# Upper-sideband varactor converter: maximum gain with series resistance

A pumped varactor with series resistance $R_s$ converts a signal from $\omega_1$ to $\omega_2=\omega_1+\omega_p$ with the maximum available gain

$$G_{\max}=\frac{\omega_2}{\omega_1}\,\frac{x}{\left(1+\sqrt{1+x}\right)^2},\qquad x=\frac{|S_1|^2}{\omega_1\omega_2R_s^2}.$$

Problems 1 to 5 derive this formula and its consequences. Problems 6 and 7 apply it to a model silicon abrupt-junction diode.

**Conventions and premises**

- All $\omega$ are positive angular frequencies, and $\omega_p$ is the pump frequency. The number $2\omega_1/\omega_p$ is not an integer.
- A real small signal is written $a(t)=\sum_n\left(A_ne^{j\omega_nt}+A_n^*e^{-j\omega_nt}\right)$. The average power into a port at one frequency is then $2\,\mathrm{Re}(VI^*)$.
- The junction elastance is $S(t)=dv/dq=\sum_kS_ke^{jk\omega_pt}$ with $S_{-k}=S_k^*$. Its real oscillation at $\omega_p$ therefore has amplitude $2|S_1|$.
- The signal is small enough for first order in the signal charge. $R_s>0$ is constant, and $S_1\neq0$.
- All other sidebands are open: signal current flows at $\omega_1$ and $\omega_2$ and at no other frequency.
- Available gain is the power available from the diode at $\omega_2$ divided by the power available from the source at $\omega_1$.

## Problem 1: The impedance matrix

Find the relation between the signal voltages $V_1,V_2$ across the diode and the signal currents $I_1,I_2$ through it.

### Solution

Let the pump alone set the junction charge $q_p(t)$. A small added charge $\delta q$ changes the junction voltage, to first order, by

$$\delta v(t)=S(t)\,\delta q(t).$$

Because the other sidebands are open, $\delta q$ has the coefficients $Q_1$ at $\omega_1$ and $Q_2$ at $\omega_2$, with their conjugates at the negative frequencies. We collect the terms of the product at each frequency.

At $\omega_1$ there are two contributions: $S_0Q_1$, and $S_{-1}Q_2=S_1^*Q_2$, because $\omega_2-\omega_p=\omega_1$. At $\omega_2$ they are $S_0Q_2$ and $S_1Q_1$.

The conjugate charges at $-\omega_1$ and $-\omega_2$ could contribute if $2\omega_1$, $\omega_1+\omega_2$ or $2\omega_2$ were a multiple of $\omega_p$. Each of these sums equals $2\omega_1$ plus a multiple of $\omega_p$, so the premise on $2\omega_1/\omega_p$ excludes all three.

Current is the time derivative of charge, so $Q_n=I_n/(j\omega_n)$. Adding the voltage across $R_s$ gives

$$\begin{pmatrix}V_1\\V_2\end{pmatrix}=\begin{pmatrix}R_s+\dfrac{S_0}{j\omega_1}&\dfrac{S_1^*}{j\omega_2}\\ \dfrac{S_1}{j\omega_1}&R_s+\dfrac{S_0}{j\omega_2}\end{pmatrix}\begin{pmatrix}I_1\\I_2\end{pmatrix}.$$

The off-diagonal elements differ in magnitude by the factor $\omega_2/\omega_1$, so the converter is not reciprocal. Their product is real and negative:

$$Z_{12}Z_{21}=-\kappa,\qquad\kappa=\frac{|S_1|^2}{\omega_1\omega_2}=xR_s^2.$$

## Problem 2: The power balance of the junction

Let $P_1$ and $P_2$ be the average signal powers flowing into the elastance, without $R_s$, at the two frequencies. Relate them, and derive an upper bound on the gain.

### Solution

The $S_0$ terms give $\mathrm{Re}\left[S_0|I_n|^2/(j\omega_n)\right]=0$, since $S_0$ is real. The coupling terms remain. With $z=S_1^*I_2I_1^*$,

$$P_1=2\,\mathrm{Re}\frac{z}{j\omega_2}=\frac{2\,\mathrm{Im}\,z}{\omega_2},\qquad P_2=2\,\mathrm{Re}\frac{z^*}{j\omega_1}=-\frac{2\,\mathrm{Im}\,z}{\omega_1}.$$

Dividing each power by its own frequency yields the Manley–Rowe relation for this pair of sidebands:

$$\frac{P_1}{\omega_1}+\frac{P_2}{\omega_2}=0.$$

When the junction absorbs $P_1>0$ at the input, it emits $-P_2=(\omega_2/\omega_1)P_1$ at the output. The junction has a single-valued charge–voltage relation and dissipates nothing on average, so the pump supplies the surplus $(\omega_p/\omega_1)P_1$.

The series resistance absorbs power at both frequencies. Hence $P_1$ cannot exceed the power available from the source, and the load cannot receive more than $-P_2$. The gain is bounded by

$$G\le\frac{\omega_2}{\omega_1}.$$

The next two problems find how much of this bound survives when $R_s$ is present.

## Problem 3: Available gain for a given source

A source with open-circuit voltage coefficient $V_g$ and impedance $R_g+jX_g$, $R_g>0$, drives the diode at $\omega_1$. Find the available gain.

### Solution

Collect the whole series impedance of the input loop in

$$Z_1=R_1+jX_1,\qquad R_1=R_s+R_g,\qquad X_1=X_g-\frac{S_0}{\omega_1}.$$

**Open-circuit output voltage.** With $I_2=0$ the input current is $V_g/Z_1$, so the output voltage is $Z_{21}V_g/Z_1$.

**Output impedance.** Set $V_g=0$ and drive the output with $I_2$. The input loop then carries $I_1=-Z_{12}I_2/Z_1$, and therefore

$$Z_{\rm out}=Z_{22}-\frac{Z_{12}Z_{21}}{Z_1}=R_s+\frac{S_0}{j\omega_2}+\frac{\kappa}{Z_1}.$$

Its real part is positive:

$$R_{\rm out}=R_s+\frac{\kappa R_1}{|Z_1|^2}.$$

**Ratio of available powers.** A source with voltage coefficient $V$ and resistance $R$ delivers at most $|V|^2/(2R)$, which it does into the conjugate impedance. Applying this to the source and to the output gives

$$G_A=\frac{R_g|Z_{21}|^2}{|Z_1|^2R_{\rm out}}=\frac{R_g\,|S_1|^2/\omega_1^2}{R_s\left(R_1^2+X_1^2\right)+\kappa R_1}.$$

The reactance $X_1$ enters through its square in the denominator. For every $R_g$ the best choice is therefore $X_1=0$: the source reactance cancels the average elastance, $X_g=S_0/\omega_1$.

## Problem 4: The best source resistance

Maximise $G_A$ over $R_g$, and find the load that receives the available power.

### Solution

Set $X_1=0$ and $u=R_g/R_s$. With $|S_1|^2/\omega_1^2=(\omega_2/\omega_1)\,xR_s^2$ and $\kappa=xR_s^2$, the gain becomes

$$G_A=\frac{\omega_2}{\omega_1}\,\frac{x\,u}{(1+u)(1+u+x)}.$$

Maximising it means minimising

$$\frac{(1+u)(1+u+x)}{u}=u+\frac{1+x}{u}+2+x.$$

Write $\rho=\sqrt{1+x}$. Completing the square turns the right side into

$$\left(\sqrt u-\frac{\rho}{\sqrt u}\right)^2+2\rho+2+x=\left(\sqrt u-\frac{\rho}{\sqrt u}\right)^2+(1+\rho)^2,$$

where $2+x=1+\rho^2$ was used. The square vanishes at $u=\rho$ and is positive at every other $u>0$. Thus

$$R_g=R_s\sqrt{1+x},\qquad G_{\max}=\frac{\omega_2}{\omega_1}\,\frac{x}{\left(1+\sqrt{1+x}\right)^2}.$$

This is the maximum over all source impedances with positive resistance, since Problem 3 has already settled the reactance.

**The load.** At the optimum $Z_1=(1+\rho)R_s$. Because $x=(\rho-1)(\rho+1)$, the output resistance is

$$R_{\rm out}=R_s\left(1+\frac{x}{1+\rho}\right)=\rho R_s.$$

The load is the conjugate of $Z_{\rm out}$, with $R_L=\rho R_s$ and $X_L=S_0/\omega_2$. Source and load resistances are equal.

## Problem 5: Where the power goes

Trace the losses at the optimum. Then find how the gain depends on $\omega_2$, and which $R_s$ leaves a prescribed fraction $d$ of the lossless bound, $0<d<1$.

### Solution

**Input loss.** With the load of Problem 4, the resistance seen by the source is

$$R_{\rm in}=R_s+\frac{\kappa}{R_s+\rho R_s}=\rho R_s=R_g.$$

The source is matched and delivers all its available power. The share $1/\rho$ heats $R_s$, and the share $(\rho-1)/\rho$ enters the elastance.

**Conversion.** By Problem 2 the elastance multiplies this power by $\omega_2/\omega_1$.

**Output loss.** The emitted power divides between $R_s$ and $R_L=\rho R_s$, so the load receives the share $\rho/(1+\rho)$.

The product of the three factors is

$$G_{\max}=\frac{\omega_2}{\omega_1}\,\frac{\rho-1}{\rho+1}.$$

It agrees with Problem 4, because $x/(1+\rho)^2=(\rho-1)/(\rho+1)$. This second route uses the power balance and confirms the first.

**Dependence on the output frequency.** Hold $\omega_1$, $|S_1|$ and $R_s$ fixed and raise $\omega_2$ through the pump frequency. Inserting $x$ in the prefactor gives

$$G_{\max}=\frac{|S_1|^2}{\omega_1^2R_s^2}\,\frac{1}{\left(1+\sqrt{1+x}\right)^2}.$$

As $\omega_2$ grows, $x$ falls and the gain rises. It does not grow without limit:

$$\lim_{\omega_2\to\infty}G_{\max}=\frac{|S_1|^2}{4\omega_1^2R_s^2}.$$

**Permitted series resistance.** Set $(\rho-1)/(\rho+1)=d$. Then $\rho=(1+d)/(1-d)$ and $x=\rho^2-1=4d/(1-d)^2$. Solving the definition of $x$ for the resistance gives

$$R_s=\frac{|S_1|\,(1-d)}{2\sqrt{d\,\omega_1\omega_2}}.$$

A smaller $R_s$ raises $x$ and leaves a larger fraction of the bound.

## Problem 6: Elastance of a pumped abrupt junction

A one-sided abrupt junction of area $A$ has uniform donor density $N$, permittivity $\varepsilon$ and built-in potential $\phi$. The depletion approximation holds, and the depleted width on the heavily doped side is set to zero. The pump current is sinusoidal at $\omega_p$, with its harmonics open. The junction voltage swings between zero and the reverse voltage $V_r$. Find $S_0$ and $S_1$.

### Solution

Count $v$ positive in reverse, and let $e$ be the elementary charge. At distance $z$ from the junction the field magnitude is $eN(W-z)/\varepsilon$. Integrating over the depletion width $W$ gives

$$\phi+v=\frac{eNW^2}{2\varepsilon}.$$

The uncovered donor charge is $q=eNAW$, so $\phi+v=q^2/(2\varepsilon eNA^2)$. Its derivative is the elastance:

$$S=\frac{dv}{dq}=\frac{q}{\varepsilon eNA^2}=\frac{W}{\varepsilon A}.$$

The elastance is linear in the charge. A sinusoidal pump current produces a sinusoidal charge about its mean, and hence a sinusoidal elastance:

$$S(t)=\frac{S_{\rm hi}+S_{\rm lo}}2+\frac{S_{\rm hi}-S_{\rm lo}}2\cos\omega_pt.$$

The time origin has been placed at the maximum, which makes $S_1$ real and positive. Since the amplitude equals $2S_1$,

$$S_0=\frac{S_{\rm hi}+S_{\rm lo}}2,\qquad S_1=\frac{S_{\rm hi}-S_{\rm lo}}4.$$

The voltage increases with $W$, so the extremes of $S$ belong to $v=V_r$ and $v=0$. In terms of the voltages,

$$S_1=\frac1{4A}\sqrt{\frac{2}{\varepsilon eN}}\left(\sqrt{\phi+V_r}-\sqrt\phi\right).$$

**Pump power.** The charge amplitude is $q_a=eNA(W_{\rm hi}-W_{\rm lo})/2$, and the current amplitude is $\omega_pq_a$. The junction returns its stored energy after each cycle, so the pump power without a signal is the heat in $R_s$:

$$P_p=\tfrac12R_s(\omega_pq_a)^2.$$

## Problem 7: A silicon diode from 70 MHz to 2 GHz

Apply the results to an upper-sideband converter with a silicon abrupt-junction diode. The static dielectric constant of silicon at 300 K is 11.7 (compiled value, Ioffe Institute). The model diode has these assumed parameters:

- donor density 10¹⁶ cm$^{-3}$ and area 10⁻⁴ cm$^2$
- built-in potential 0.8 V and largest reverse voltage 30 V
- series resistance 2 Ω, constant over the pump cycle

Find the gain, the terminations and the pump power. Then find the series resistance that costs 1 dB against the lossless bound.

### Solution

**Pump frequency.** The difference $f_2-f_1$ is 1.93 GHz. The ratio $2\omega_1/\omega_p$ is 0.0725, which is not an integer, as Problem 1 requires.

**Elastance.** The depletion width swings between 0.322 µm and 2.00 µm. Problem 6 then gives $S_0$ = 1.12 pF$^{-1}$ and $S_1$ = 0.404 pF$^{-1}$.

**Gain.** The loss parameter is $x$ = 7380, and its companion is $\rho=\sqrt{1+x}$ = 85.9. The lossless bound $\omega_2/\omega_1$ is 28.6, or 14.56 dB. The maximum available gain is

$G_{\max}$ = 27.9, or 14.46 dB.

The series resistance costs 0.10 dB. By Problem 5 it absorbs 1.16 percent of the power delivered at the input and 1.15 percent of the power emitted at the output.

**Terminations.** Source and load each have the resistance $\rho R_s$ = 172 Ω. The inductive reactances that cancel the average elastance are 2540 Ω at $\omega_1$ and 89.0 Ω at $\omega_2$. The terminating networks must leave the other sidebands open.

**Pump.** The pump current amplitude is 163 mA, and the series resistance dissipates 26.4 mW of pump power.

**Permitted resistance.** A loss of 1 dB corresponds to the fraction $d$ = 0.794. The last formula of Problem 5 gives $R_s$ = 19.8 Ω.

The table repeats the gain calculation for two more assumed series resistances, with the same junction and pump swing.

| $R_s$ (Ω) | $x$ | $\rho R_s$ (Ω) | $G_{\max}$ (dB) |
|---|---|---|---|
| 2 | 7380 | 172 | 14.46 |
| 5 | 1180 | 172 | 14.31 |
| 20 | 73.8 | 173 | 13.55 |

The matching resistance obeys $\rho R_s=\sqrt{R_s^2+\kappa}$, where $\kappa$ does not contain $R_s$. It therefore rises with $R_s$, while the gain falls. These gains belong to the model diode with the stated parameters.

$R_s$ is varied in the plot of $G_{\max}$, while the junction, the pump swing and the signal frequencies of 70 MHz and 2 GHz are held fixed. At small $R_s$ the gain stays close to the lossless bound. It lies 1 dB below the bound at the marked resistance of 19.8 Ω and falls more steeply beyond it.

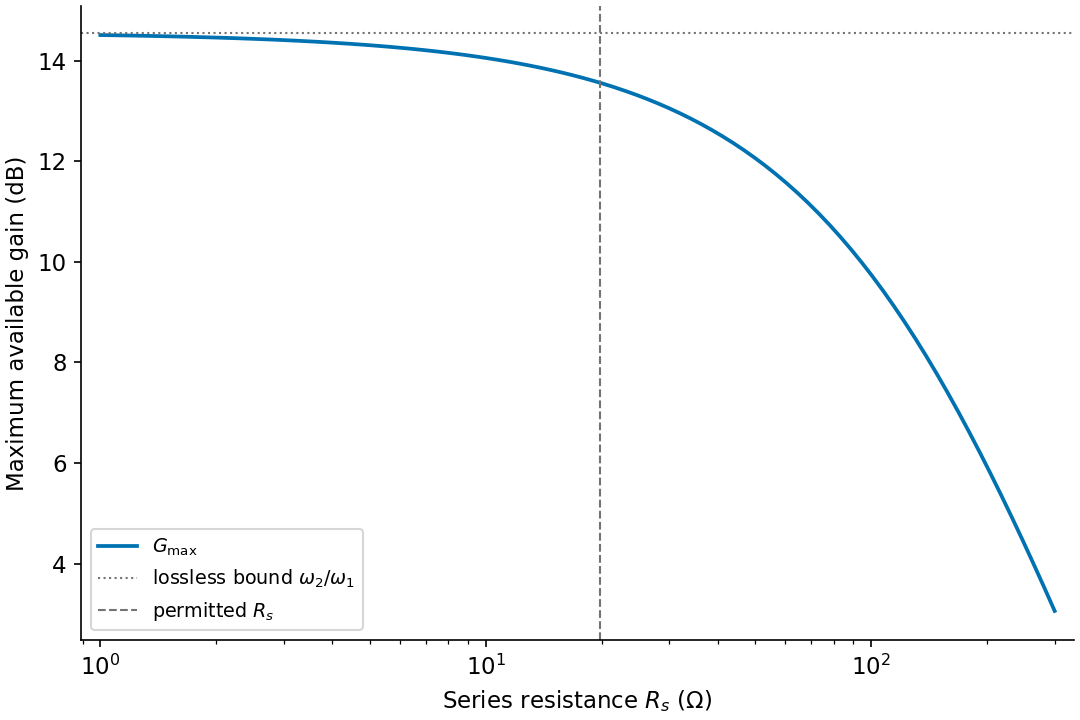

